\section{The Ferrell--Prange equation, the Josephson vortex and the penetration fields}

\subsection{Premises and conventions}

Two identical superconducting electrodes occupy the regions $z>t/2$ and $z<-t/2$ for $0\le x\le L$. An insulating barrier of thickness $t$ separates them. SI units are used, $e>0$ is the elementary charge, and $\Phi_0=\pi\hbar/e$ is the flux quantum. Energies and currents of the junction as a whole are counted per unit width, that is, per unit length along $y$. The derivation rests on five premises.

\begin{enumerate}
\item[(P1)] The state is static and independent of $y$. The magnetic induction is $\mathbf B=B(x,z)\,\hat{\mathbf y}=\nabla\times\mathbf A$, and the permeability is $\mu_0$ everywhere.

\item[(P2)] The electrodes contain no vortices and obey the London equation with a constant penetration depth $\lambda$. For pairs of charge $-2e$ and an order parameter of phase $\theta$ it reads
\begin{equation}
\mu_0\lambda^2\,\mathbf J=-\Bigl(\mathbf A+\frac{\Phi_0}{2\pi}\nabla\theta\Bigr).
\label{eq:fp-london}
\end{equation}

\item[(P3)] The current in the barrier flows along $z$ and obeys the Josephson relation with a uniform critical current density $J_c$,
\begin{equation}
J_z=J_c\sin\varphi,\qquad
\varphi(x)=\theta_1-\theta_2-\frac{2\pi}{\Phi_0}\int_{-t/2}^{t/2}A_z\,dz .
\label{eq:fp-josephson}
\end{equation}
Here $\theta_1$ and $\theta_2$ are the phases at $z=-t/2$ and $z=t/2$. During a slow change in time $\tau$, the voltage drop from the lower to the upper electrode is $V=(\Phi_0/2\pi)\,\partial\varphi/\partial\tau$.

\item[(P4)] The fields vary slowly along $x$ on the scale of $\lambda$. Inside the electrodes, derivatives of $B$ with respect to $x$ are dropped against those with respect to $z$, and the strips of depth $\lambda$ along the side faces are left out. External sources fix the magnetic field at the left and right ends of the barrier to the values $H_l$ and $H_r$.

\item[(P5)] The junction is long compared with the screening length $\lambda_J$ derived below. Its interior is treated as an infinite junction and each edge as a semi-infinite one. Fluctuations are left out, so a state persists as long as it is a local minimum of the Gibbs energy.
\end{enumerate}

A gauge transformation $\mathbf A\to\mathbf A+\nabla\chi$, $\theta\to\theta-2\pi\chi/\Phi_0$ leaves both $\mathbf J$ and $\varphi$ unchanged, so no gauge needs to be chosen.

\subsection{The equation for the phase}

For the field of (P1), Amp\`ere's law has the components
\begin{equation}
\mu_0J_x=-\frac{\partial B}{\partial z},\qquad
\mu_0J_z=\frac{\partial B}{\partial x}.
\label{eq:fp-ampere}
\end{equation}
In the barrier $J_x=0$ by (P3). The induction there is therefore independent of $z$, and we write it as $B=\mu_0H(x)$.

In the electrodes, the curl of Eq.~\eqref{eq:fp-london} combined with Eq.~\eqref{eq:fp-ampere} gives $\lambda^2\nabla^2B=B$, which (P4) reduces to $\lambda^2\partial_z^2B=B$. The solution that is continuous at the barrier and decays into the electrodes is, for $|z|\ge t/2$,
\begin{equation}
B=\mu_0H(x)\,e^{-(|z|-t/2)/\lambda},\qquad
J_x=\operatorname{sgn}(z)\,\frac{H(x)}{\lambda}\,e^{-(|z|-t/2)/\lambda}.
\label{eq:fp-profile}
\end{equation}
The barrier contributes $\mu_0Ht$ to the flux per unit length along $x$, and each electrode contributes $\mu_0H\lambda$. Hence
\begin{equation}
\int_{-\infty}^{\infty}B\,dz=\mu_0Hd,\qquad d=t+2\lambda ,
\label{eq:fp-d}
\end{equation}
which defines the magnetic thickness $d$.

To connect $H$ with the phase, differentiate the definition of $\varphi$ in Eq.~\eqref{eq:fp-josephson} with respect to $x$. On each electrode surface Eq.~\eqref{eq:fp-london} gives $(\Phi_0/2\pi)\,\partial_x\theta=-A_x-\mu_0\lambda^2J_x$, so that
\begin{equation}
\frac{\Phi_0}{2\pi}\frac{d\varphi}{dx}
=\Bigl[A_x+\mu_0\lambda^2J_x\Bigr]_{z=-t/2}^{z=t/2}
-\int_{-t/2}^{t/2}\partial_xA_z\,dz .
\label{eq:fp-step}
\end{equation}
The terms in $\mathbf A$ combine into the integral of $\partial_zA_x-\partial_xA_z=B$ across the barrier, which is $\mu_0Ht$. By Eq.~\eqref{eq:fp-profile} the current density is $H/\lambda$ on the upper surface and $-H/\lambda$ on the lower one, so the terms in $J_x$ give $2\mu_0\lambda H$. The sum is $\mu_0Hd$, and therefore
\begin{equation}
H=\frac{\Phi_0}{2\pi\mu_0d}\,\frac{d\varphi}{dx}.
\label{eq:fp-field}
\end{equation}
Together with Eq.~\eqref{eq:fp-d}, this shows that the flux between two points $x_1$ and $x_2$ is
\begin{equation}
\Phi=\frac{\Phi_0}{2\pi}\bigl[\varphi(x_2)-\varphi(x_1)\bigr].
\label{eq:fp-flux}
\end{equation}

In the barrier, the second of Eqs.~\eqref{eq:fp-ampere} reads $dH/dx=J_c\sin\varphi$. Inserting Eq.~\eqref{eq:fp-field} yields the Ferrell--Prange equation and the Josephson penetration depth,
\begin{equation}
\lambda_J^2\,\frac{d^2\varphi}{dx^2}=\sin\varphi,\qquad
\lambda_J=\sqrt{\frac{\Phi_0}{2\pi\mu_0dJ_c}} .
\label{eq:fp-main}
\end{equation}
To first order in $\varphi$ the solutions are $e^{\pm x/\lambda_J}$, so $\lambda_J$ is the length over which the tunnel current screens a weak field.

We introduce the coordinate $u=x/\lambda_J$, denote derivatives with respect to it by a subscript, and define scales of field, energy per area and energy per width:
\begin{equation}
H_J=J_c\lambda_J,\qquad
E_J=\frac{\Phi_0J_c}{2\pi},\qquad
\varepsilon_J=E_J\lambda_J=\frac{\Phi_0H_J}{2\pi}.
\label{eq:fp-scales}
\end{equation}
The definition of $\lambda_J$ implies $H_J=\Phi_0/(2\pi\mu_0d\lambda_J)$ and $\mu_0dH_J^2=E_J$. Equations~\eqref{eq:fp-field} and \eqref{eq:fp-main} then become
\begin{equation}
H=H_J\,\varphi_u,\qquad \varphi_{uu}=\sin\varphi .
\label{eq:fp-scaled}
\end{equation}

\subsection{Free energy and Gibbs energy}

The work per unit area needed to raise the phase difference slowly from zero to $\varphi$ follows from (P3):
\begin{equation}
\int J_zV\,d\tau=E_J\int_0^{\varphi}\sin s\,ds=E_J(1-\cos\varphi).
\label{eq:fp-coupling}
\end{equation}
To this we add the magnetic energy, of density $B^2/2\mu_0$, and the kinetic energy of the screening currents, of density $\mu_0\lambda^2J_x^2/2$. By Eq.~\eqref{eq:fp-profile} these two densities are equal in the electrodes. Their integral over $z$, with the barrier included, is
\begin{equation}
\frac{\mu_0H^2t}{2}+2\int_{t/2}^{\infty}\mu_0H^2e^{-2(z-t/2)/\lambda}\,dz
=\frac{\mu_0dH^2}{2}=\frac{E_J}{2}\,\varphi_u^2 .
\label{eq:fp-magnetic}
\end{equation}
The free energy per unit width is thus
\begin{equation}
F=\varepsilon_J\int\Bigl(\tfrac12\varphi_u^2+1-\cos\varphi\Bigr)du .
\label{eq:fp-F}
\end{equation}

When the phase changes, the sources that hold the edge fields fixed do work on the junction. The $x$ component of the Poynting vector is $-E_zH$, and its integral across the barrier is $-VH$. The power entering through the two edges is therefore $H_rV(L)-H_lV(0)$. Subtracting its time integral from $F$ gives the Gibbs energy,
\begin{equation}
G=F-\frac{\Phi_0}{2\pi}\bigl[H_r\varphi(L)-H_l\varphi(0)\bigr].
\label{eq:fp-G}
\end{equation}
In a uniform applied field, $H_l=H_r=H_a$, Eq.~\eqref{eq:fp-flux} turns this into $G=F-H_a\Phi$.

Varying $\varphi$ and integrating once by parts, we obtain
\begin{equation}
\begin{split}
\frac{\delta G}{\varepsilon_J}={}&\int(\sin\varphi-\varphi_{uu})\,\delta\varphi\,du\\
&+\Bigl(\varphi_u-\frac{H_r}{H_J}\Bigr)\delta\varphi\Big|_{x=L}
-\Bigl(\varphi_u-\frac{H_l}{H_J}\Bigr)\delta\varphi\Big|_{x=0}.
\end{split}
\label{eq:fp-variation}
\end{equation}
The stationary points of $G$ are consequently the solutions of the Ferrell--Prange equation that satisfy $H(0)=H_l$ and $H(L)=H_r$.

\subsection{The Josephson vortex}

Multiplying $\varphi_{uu}=\sin\varphi$ by $\varphi_u$ and integrating gives the first integral
\begin{equation}
\tfrac12\varphi_u^2-(1-\cos\varphi)=C .
\label{eq:fp-first}
\end{equation}
The integrand of Eq.~\eqref{eq:fp-F} is the sum of the two non-negative terms whose difference is $C$, so it is at least $|C|$. On an infinite or semi-infinite junction a finite free energy therefore requires $C=0$. With $1-\cos\varphi=2\sin^2(\varphi/2)$ this condition becomes
\begin{equation}
|\varphi_u|=2\,\bigl|\sin(\varphi/2)\bigr|\le 2 .
\label{eq:fp-separatrix}
\end{equation}

A solution of this kind that reaches a multiple of $2\pi$ at finite $u$ has $\varphi_u=0$ there. By the uniqueness theorem for the initial-value problem it is then constant. Every other solution of finite energy is monotonic and stays between two neighbouring multiples of $2\pi$. Since Eq.~\eqref{eq:fp-main} is invariant under $\varphi\to\varphi+2\pi$ and $\varphi\to-\varphi$, it suffices to treat an increasing solution with $0<\varphi<2\pi$. Separation of variables gives
\begin{equation}
du=\frac{d\varphi}{2\sin(\varphi/2)}=d\ln\tan\frac{\varphi}{4},
\label{eq:fp-separate}
\end{equation}
and with an integration constant $u_0=x_0/\lambda_J$,
\begin{equation}
\varphi(x)=4\arctan\exp\frac{x-x_0}{\lambda_J}.
\label{eq:fp-vortex}
\end{equation}
This is the Josephson vortex centred at $x_0$. Its field and tunnel current follow from $H=H_J\varphi_u$ and $J_z=J_c\varphi_{uu}$:
\begin{equation}
H=\frac{2J_c\lambda_J}{\cosh(u-u_0)},\qquad
J_z=-2J_c\,\frac{\tanh(u-u_0)}{\cosh(u-u_0)} .
\label{eq:fp-vortexfield}
\end{equation}
The field peaks at the centre with the value $2J_c\lambda_J$. The tunnel current is odd about the centre, so the vortex carries no net current across the barrier. Its magnitude reaches $J_c$ where $|\sinh(u-u_0)|=1$. The phase rises by $2\pi$ in all, and by Eq.~\eqref{eq:fp-flux} the vortex carries the flux $\Phi_0$.

For $C=0$ the two terms in Eq.~\eqref{eq:fp-F} are equal. The vortex energy per unit width is therefore
\begin{equation}
\varepsilon_v=\varepsilon_J\int_{-\infty}^{\infty}\varphi_u^2\,du
=\varepsilon_J\int_0^{2\pi}2\sin\frac{\varphi}{2}\,d\varphi
=8\varepsilon_J=\frac{4}{\pi}\,\Phi_0J_c\lambda_J .
\label{eq:fp-energy}
\end{equation}

The profile also fixes the size of the term dropped under (P4). Equation~\eqref{eq:fp-vortexfield} gives $H_{uu}/H=1-2/\cosh^2(u-u_0)$, whose magnitude does not exceed one. With Eq.~\eqref{eq:fp-profile} it follows that
\begin{equation}
\bigl|\partial_x^2B\bigr|\le\frac{\lambda^2}{\lambda_J^2}\,\bigl|\partial_z^2B\bigr| .
\label{eq:fp-local}
\end{equation}
The conditions on the lengths in (P4) and (P5) thus read $\lambda\ll\lambda_J\ll L$.

\subsection{The lower critical field}

To compare the vortex with arbitrary profiles, define
\begin{equation}
S(\varphi)=\int_0^{\varphi}2\,\bigl|\sin(s/2)\bigr|\,ds .
\label{eq:fp-S}
\end{equation}
This function is odd and increasing. It equals $4[1-\cos(\varphi/2)]$ for $0\le\varphi\le2\pi$ and obeys $S(\varphi+2\pi)=S(\varphi)+8$. Completing the square in the energy density gives
\begin{equation}
\tfrac12\varphi_u^2+1-\cos\varphi
=\tfrac12\Bigl(|\varphi_u|-2\bigl|\sin(\varphi/2)\bigr|\Bigr)^2+\Bigl|\frac{dS}{du}\Bigr| .
\label{eq:fp-square}
\end{equation}
Any profile that runs from $\varphi_1$ to $\varphi_2$ therefore satisfies
\begin{equation}
F\ge\varepsilon_J\,\bigl|S(\varphi_2)-S(\varphi_1)\bigr| ,
\label{eq:fp-bound}
\end{equation}
with equality for a monotonic profile that obeys Eq.~\eqref{eq:fp-separatrix}.

Now apply a uniform field $H_a\ge0$ and place $n\ge1$ flux quanta in the interior, far from both edges. The phase beyond them is shifted by $2\pi n$, which leaves the free energy of the edge regions unchanged. By Eq.~\eqref{eq:fp-bound} the added free energy is at least $8n\varepsilon_J=n\varepsilon_v$, while the added flux is $n\Phi_0$. The Gibbs energy changes by
\begin{equation}
G_n-G_0\ge n\,(\varepsilon_v-\Phi_0H_a),
\label{eq:fp-Gn}
\end{equation}
and the single vortex attains this bound with $n=1$. Flux of the opposite sign raises both $F$ and $-H_a\Phi$. For $\Phi_0H_a<\varepsilon_v$ every such addition thus raises $G$, whereas for $\Phi_0H_a>\varepsilon_v$ one vortex lowers it. The lower critical field is
\begin{equation}
H_{c1}=\frac{\varepsilon_v}{\Phi_0}=\frac{4}{\pi}\,J_c\lambda_J
=\frac{2\Phi_0}{\pi^2\mu_0d\lambda_J}.
\label{eq:fp-Hc1}
\end{equation}

\subsection{The Meissner state and its limit of stability}

A vortex has to pass through an edge to reach the interior. Consider the left edge as a junction on $x\ge0$, with $\varphi\to0$ for $x\to\infty$, and set
\begin{equation}
b=\frac{H_l}{H_J},\qquad \psi=-\varphi(0).
\label{eq:fp-edgevars}
\end{equation}
We take $b>0$; the other sign follows from $\varphi\to-\varphi$. By Eq.~\eqref{eq:fp-flux} the flux that has entered is $\Phi_0\psi/2\pi$. The part of Eq.~\eqref{eq:fp-G} that belongs to this edge is $G=F-\varepsilon_Jb\psi$, and Eq.~\eqref{eq:fp-bound} gives
\begin{equation}
G\ge\varepsilon_JU(\psi),\qquad U(\psi)=S(|\psi|)-b\psi .
\label{eq:fp-U}
\end{equation}
For $0<\psi<2\pi$ the bound is attained by the part of a vortex that lies in $x\ge0$, shifted in phase by $-2\pi$:
\begin{equation}
\varphi=-4\arctan e^{-(u-u_0)},\qquad \psi=4\arctan e^{u_0}.
\label{eq:fp-edgeprofile}
\end{equation}
In this range $\varepsilon_JU(\psi)$ is the least Gibbs energy compatible with a given edge phase, and
\begin{equation}
U=4\Bigl(1-\cos\frac{\psi}{2}\Bigr)-b\psi,\qquad
\frac{dU}{d\psi}=2\sin\frac{\psi}{2}-b,\qquad
\frac{d^2U}{d\psi^2}=\cos\frac{\psi}{2}.
\label{eq:fp-Uexplicit}
\end{equation}
Because $2\sin(\psi/2)=\varphi_u(0)=2/\cosh u_0$, the condition $dU/d\psi=0$ coincides with the boundary condition $H(0)=H_l$. For $b<2$ it has two roots,
\begin{equation}
\psi_-=2\arcsin\frac b2,\qquad \psi_+=2\pi-\psi_- ,
\label{eq:fp-roots}
\end{equation}
which correspond to $u_0=-a$ and $u_0=+a$, with $a=\operatorname{arcosh}(2/b)$.

The function $U$ decreases for $\psi<\psi_-$, negative values included, and increases between $\psi_-$ and $\psi_+$. By Eq.~\eqref{eq:fp-U}, every profile with $\psi<\psi_+$ then has $G\ge\varepsilon_JU(\psi_-)$. The solution with $\psi=\psi_-$ is therefore a local minimum of $G$ with respect to arbitrary changes of the profile. It is the Meissner state, with the field
\begin{equation}
H(x)=\frac{2J_c\lambda_J}{\cosh(x/\lambda_J+a)} .
\label{eq:fp-meissner}
\end{equation}
This is the tail of a vortex whose centre lies a distance $a\lambda_J$ outside the junction. For $b\to0$ one has $e^a\to4/b$, and the field reduces to $H_le^{-x/\lambda_J}$. The solution with $\psi=\psi_+$ has its centre the same distance inside the junction. It lies at a maximum of $U$ and is unstable against a displacement of the centre.

For $\psi\ge0$ the periodicity of $S$ gives $U(\psi+2\pi)=U(\psi)+8-2\pi b$. Successive minima of $U$ thus rise for $b<4/\pi$ and fall for $b>4/\pi$. The Meissner state is the global minimum below the field $H_{c1}$ of Eq.~\eqref{eq:fp-Hc1} and is metastable for $4/\pi<b<2$.

Any continuous path that starts from the Meissner state and admits a vortex passes through $\psi=\psi_+$, where $G\ge\varepsilon_JU(\psi_+)$. The path formed by the profiles of Eq.~\eqref{eq:fp-edgeprofile} with increasing $u_0$ has this value as its maximum. The entry barrier is therefore $\Delta G=\varepsilon_J[U(\psi_+)-U(\psi_-)]$. Using $\cos(\psi_\mp/2)=\pm\sqrt{1-b^2/4}$ and $\psi_+-\psi_-=4\arccos(b/2)$, we find
\begin{equation}
\Delta G=4\varepsilon_J\Bigl[\sqrt{4-b^2}-b\arccos\frac b2\Bigr].
\label{eq:fp-barrier}
\end{equation}
Its derivative with respect to $b$ is $-4\varepsilon_J\arccos(b/2)$. The barrier thus falls monotonically from $\varepsilon_v$ at $b=0$ to zero at $b=2$. With $b=2\cos\eta$ it equals $8\varepsilon_J(\sin\eta-\eta\cos\eta)$, whose leading term for small $\eta$ is $8\varepsilon_J\eta^3/3$. Since $1-b/2=\eta^2/2$ to the same order,
\begin{equation}
\Delta G\simeq\frac{16\sqrt2}{3}\,\varepsilon_J\Bigl(1-\frac b2\Bigr)^{3/2}
\qquad(b\to2).
\label{eq:fp-barrierlimit}
\end{equation}

At $b=2$ the minimum and the maximum merge at $\psi=\pi$. The centre of the vortex then sits on the edge, and the flux $\Phi_0/2$ has entered. For $b>2$ the boundary condition $\varphi_u(0)=b$ contradicts Eq.~\eqref{eq:fp-separatrix}, so the semi-infinite junction has no static solution of finite free energy. Moreover $dU/d\psi\le2-b<0$ for all $\psi$, and vortices enter without a barrier. The Meissner state therefore survives up to the superheating field
\begin{equation}
H_s=2J_c\lambda_J=\frac{\Phi_0}{\pi\mu_0d\lambda_J}=\frac{\pi}{2}\,H_{c1}.
\label{eq:fp-Hs}
\end{equation}
The reflection $x\to L-x$ leaves Eq.~\eqref{eq:fp-main} unchanged and reverses the sign of $H$, so the same threshold holds at the right edge. Under (P1)--(P5) the Meissner state of the junction is stable when $|H_l|<H_s$ and $|H_r|<H_s$.

Edge fields below, at and above $H_{c1}$ are compared in the figure, which shows the bound $U$ of Eq.~\eqref{eq:fp-U} against the entered flux for $b=1$, $4/\pi$, $5/3$ and $2$. The second minimum, with one vortex admitted, lies above the Meissner minimum for $b=1$, level with it for $b=4/\pi$ and below it for $b=5/3$, but in all three cases a barrier separates the two. Only at $b=2$, where $H_l=H_s$, does the barrier vanish, leaving a point of inflection with a horizontal tangent at the flux $\Phi_0/2$.

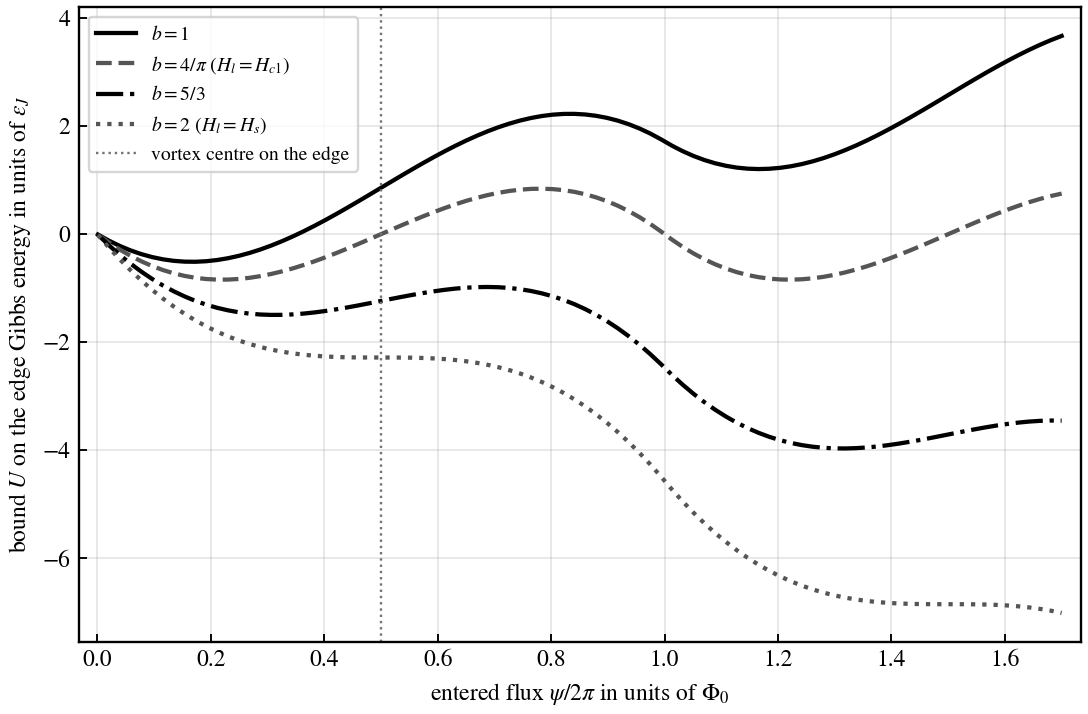

\subsection{The current carried by an edge}

Integrating $dH/dx=J_z$ along the barrier gives the total tunnel current per unit width,
\begin{equation}
K=\int_0^LJ_z\,dx=H_r-H_l .
\label{eq:fp-K}
\end{equation}
In the Meissner state the field and the current vanish in the interior. The left edge therefore carries $K_l=-H_l$ and the right edge carries $K_r=H_r$. The stability condition on the edge fields becomes a cap on the current of each edge,
\begin{equation}
|K_l|,\;|K_r|<2J_c\lambda_J .
\label{eq:fp-cap}
\end{equation}
As the cap is approached, the current distribution becomes that of half a vortex, Eq.~\eqref{eq:fp-vortexfield} with the centre on the edge. The current density then vanishes at the edge itself and has its largest magnitude $J_c$ at the depth $\lambda_J\operatorname{arsinh}1$.

Let the leads divide the self-field of the bias current between the edges in the fixed proportion $f:(1-f)$, with $0\le f\le1$. In an applied field $H_a$ the edge fields compatible with Eq.~\eqref{eq:fp-K} are
\begin{equation}
H_l=H_a-fK,\qquad H_r=H_a+(1-f)K .
\label{eq:fp-feed}
\end{equation}
For feeding from one side ($f=1$) and $H_a=0$, the left edge carries the whole current and the limit is $2J_c\lambda_J$. For symmetric feeding ($f=1/2$), the two stability conditions combine into $|H_a|+|K|/2<H_s$. The limiting current of the Meissner state is then
\begin{equation}
K_{\max}=2\bigl(H_s-|H_a|\bigr)=4J_c\lambda_J-2|H_a|,\qquad |H_a|\le H_s .
\label{eq:fp-Kmax}
\end{equation}
Both limits are independent of $L$, because the current flows in the two edge regions.

\subsection{Numerical illustration}

Take an NbN/AlN/NbN junction with $J_c=10$~kA/cm$^2$ and length $L=50~\mu$m, and count currents over a width $W=10~\mu$m along $y$. We model it by the geometry of (P1)--(P5), with an assumed London depth $\lambda=200$~nm in both electrodes and an assumed barrier thickness $t=2$~nm. The values below are those of this model.

Equations~\eqref{eq:fp-d} and \eqref{eq:fp-main} give
\begin{equation}
d=402~\mathrm{nm},\qquad \lambda_J=2.55~\mu\mathrm{m}.
\label{eq:fp-numlengths}
\end{equation}
The junction is $19.6\,\lambda_J$ long, as (P5) requires. By Eq.~\eqref{eq:fp-local}, the term dropped from the London equation under (P4) is at most $0.61\,\%$ of the term retained.

The coupling energy is $E_J=0.205$~eV/$\mu$m$^2$, and the vortex energy of Eq.~\eqref{eq:fp-energy} is $\varepsilon_v=4.19$~eV/$\mu$m. The two penetration fields, Eqs.~\eqref{eq:fp-Hc1} and \eqref{eq:fp-Hs}, are
\begin{equation}
\begin{aligned}
H_{c1}&=325~\mathrm{A/m}, &\qquad \mu_0H_{c1}&=0.408~\mathrm{mT},\\
H_s&=510~\mathrm{A/m}, &\qquad \mu_0H_s&=0.641~\mathrm{mT}.
\end{aligned}
\label{eq:fp-numfields}
\end{equation}
At $H_a=H_{c1}$ and zero bias, each edge holds the flux $0.220\,\Phi_0$, and the centre of the profile in Eq.~\eqref{eq:fp-meissner} lies $2.61~\mu$m outside the junction. A vortex in the interior costs no Gibbs energy at this field, but its entry is opposed by the barrier $\Delta G=0.883$~eV/$\mu$m of Eq.~\eqref{eq:fp-barrier}, which is $0.211\,\varepsilon_v$.

By Eq.~\eqref{eq:fp-cap} each edge carries up to $2J_c\lambda_JW=5.10$~mA. With symmetric feeding, Eq.~\eqref{eq:fp-Kmax} gives a limiting current of $10.2$~mA in zero applied field, which is $20.4\,\%$ of the current $J_cLW=50$~mA of a uniform distribution. In the applied field $H_{c1}$ this limit falls to $3.71$~mA, and it reaches zero at $\mu_0H_a=0.641$~mT.